# Solution key: Schrödinger matrix at a mass step

**Problem.** Discretise

$$-\frac{\hbar^2}{2}\frac{d}{dx}\left(\frac1m\frac{d\psi}{dx}\right)+V\psi=E\psi\tag{1}$$

and find the ground level $E_0$ in a model GaN/AlGaN high-electron-mobility transistor. All parameters are assumed, so the results are the model's. The barrier ($x<0$) has mass $m_b$ = 0.25 $m_e$ and $V=V_0$ = 0.4 eV. The channel ($x>0$) has $m_c$ = 0.2 $m_e$ and $V=qFx$, with elementary charge $q$ and fixed field $F$ = 0.05 V/nm.

The nodes are $x_i=a\sinh[3(2i/(N+1)-1)]$, $i=0,\dots,N+1$, with $a$ = 1 nm, $N$ even and $\psi=0$ at both ends. The interface lies midway between nodes $p=N/2$ and $p+1$. Set $h_i=x_{i+1}-x_i$, box widths $l_i=(h_{i-1}+h_i)/2$ and $L=\mathrm{diag}(l_i)$; $m_i$ and $V_i$ are nodal values.

## The attempt (wrong)

Write the equation as

$$-\frac{\hbar^2}{2m}\psi''+V\psi=E\psi.\tag{W1}$$

Integration over box $i$ gives

$$-\frac{\hbar^2}{2m_i}\left(\frac{\psi_{i+1}-\psi_i}{h_i}-\frac{\psi_i-\psi_{i-1}}{h_{i-1}}\right)+V_il_i\psi_i=El_i\psi_i,\tag{W2}$$

or $\tilde A\psi=EL\psi$. With $N$ = 48, the **wrong answer** is $E_0$ = 148.4 meV.

## The symptom

The matrix is not symmetric. However fine the mesh,

$$\tilde A_{p,p+1}/\tilde A_{p+1,p}=m_c/m_b\ne1.$$

The eigenvalues are nevertheless real, because multiplying row $i$ by $m_i$ gives a symmetric problem with positive weights $m_il_i$. The states are therefore orthogonal with the weights $m_il_i$, whereas probability requires the weights $l_i$.

## The faulty line

Line (W1) moves $1/m$ through the derivative, which requires constant mass. Integrating (1) across the interface makes the flux $g=\psi'/m$ continuous. Line (W1) makes $\psi'$ continuous instead, so $g$ jumps by the factor $m_b/m_c$ on entering the channel.

## The mended derivation

Integrate (1) itself over box $i$:

$$-\frac{\hbar^2}{2}\left(g_{i+1/2}-g_{i-1/2}\right)+V_il_i\psi_i=El_i\psi_i.$$

Take $g$ constant between neighbouring nodes. Then

$$\psi_{i+1}-\psi_i=g_{i+1/2}\int_{x_i}^{x_{i+1}}m\,dx=g_{i+1/2}\,h_i\,\frac{m_i+m_{i+1}}2.$$

Adjacent boxes now share one flux. With $t_i=\hbar^2/[(m_i+m_{i+1})h_i]$, the equations become $A\psi=EL\psi$, where

$$A_{ii}=t_{i-1}+t_i+V_il_i,\qquad A_{i,i+1}=A_{i+1,i}=-t_i.$$

Since every $l_i>0$, substitute $u=L^{1/2}\psi$ and multiply by $L^{-1/2}$:

$$\boxed{Hu=Eu,\qquad H=L^{-1/2}AL^{-1/2}}$$

$$H_{ii}=\frac{t_{i-1}+t_i}{l_i}+V_i,\qquad H_{i,i+1}=H_{i+1,i}=-\frac{t_i}{\sqrt{l_il_{i+1}}}.$$

$H$ is real and symmetric, so its eigenvalues are real and its eigenvectors $L^{1/2}\psi$ can be chosen orthonormal. In particular $u^Tu=\sum_il_i\psi_i^2=1$.

## Size of the error

On the infinite line without a mesh, both equations have the decaying solutions $\psi\propto e^{\kappa x}$ in the barrier and $\psi\propto\mathrm{Ai}(x/\lambda-z)$ in the channel. Here Ai is the Airy function and

$$\kappa=\frac{\sqrt{2m_b(V_0-E)}}{\hbar},\qquad\lambda=\left(\frac{\hbar^2}{2m_cqF}\right)^{1/3},\qquad z=\frac{E}{qF\lambda}.$$

Matching with continuous $\psi$ gives

$$\mathrm{Ai}'(-z)=r\kappa\lambda\,\mathrm{Ai}(-z),$$

where $r=m_c/m_b$ for continuous flux and $r=1$ for the slip. The roots and their normalised states supply the continuum rows.

| Quantity | Mended | Wrong |
|---|---|---|
| $E_0$ (meV), $N$ = 24 | 141.6 | 147.4 |
| $E_0$ (meV), $N$ = 48 | 142.6 | 148.4 |
| $E_0$ (meV), continuum | 142.9 | 148.7 |
| Probability in the barrier (%), continuum | 5.23 | 4.04 |
| Overlap magnitude of the two lowest states, continuum | 0 | 0.012 |

The slip raises $E_0$ by **5.8 meV**, or 4.1 %, and lowers the barrier probability by 23 % of its correct value. Refinement does not remove this error, because (W2) converges to the solution with the wrong interface condition.

The ground level $E_0$ in the continuum is plotted against the barrier mass $m_b$ for both interface conditions, with $m_c$ = 0.2 $m_e$, $V_0$ = 0.4 eV and $F$ = 0.05 V/nm held fixed. The curves cross at $m_b=m_c$, where (W1) is exact, and are 5.8 meV apart at this problem's $m_b$ = 0.25 $m_e$. The slip even reverses the trend: a heavier barrier mass lowers the correct level but raises the wrong one.

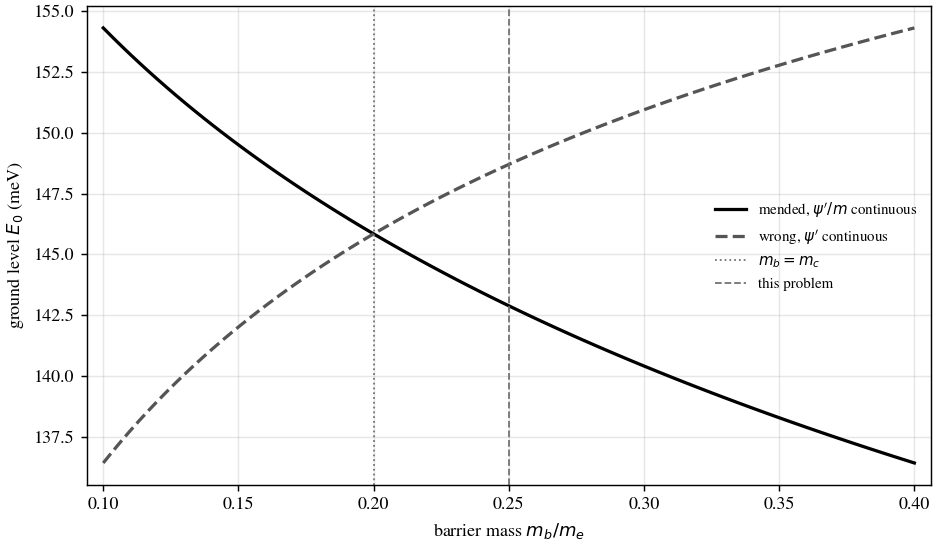

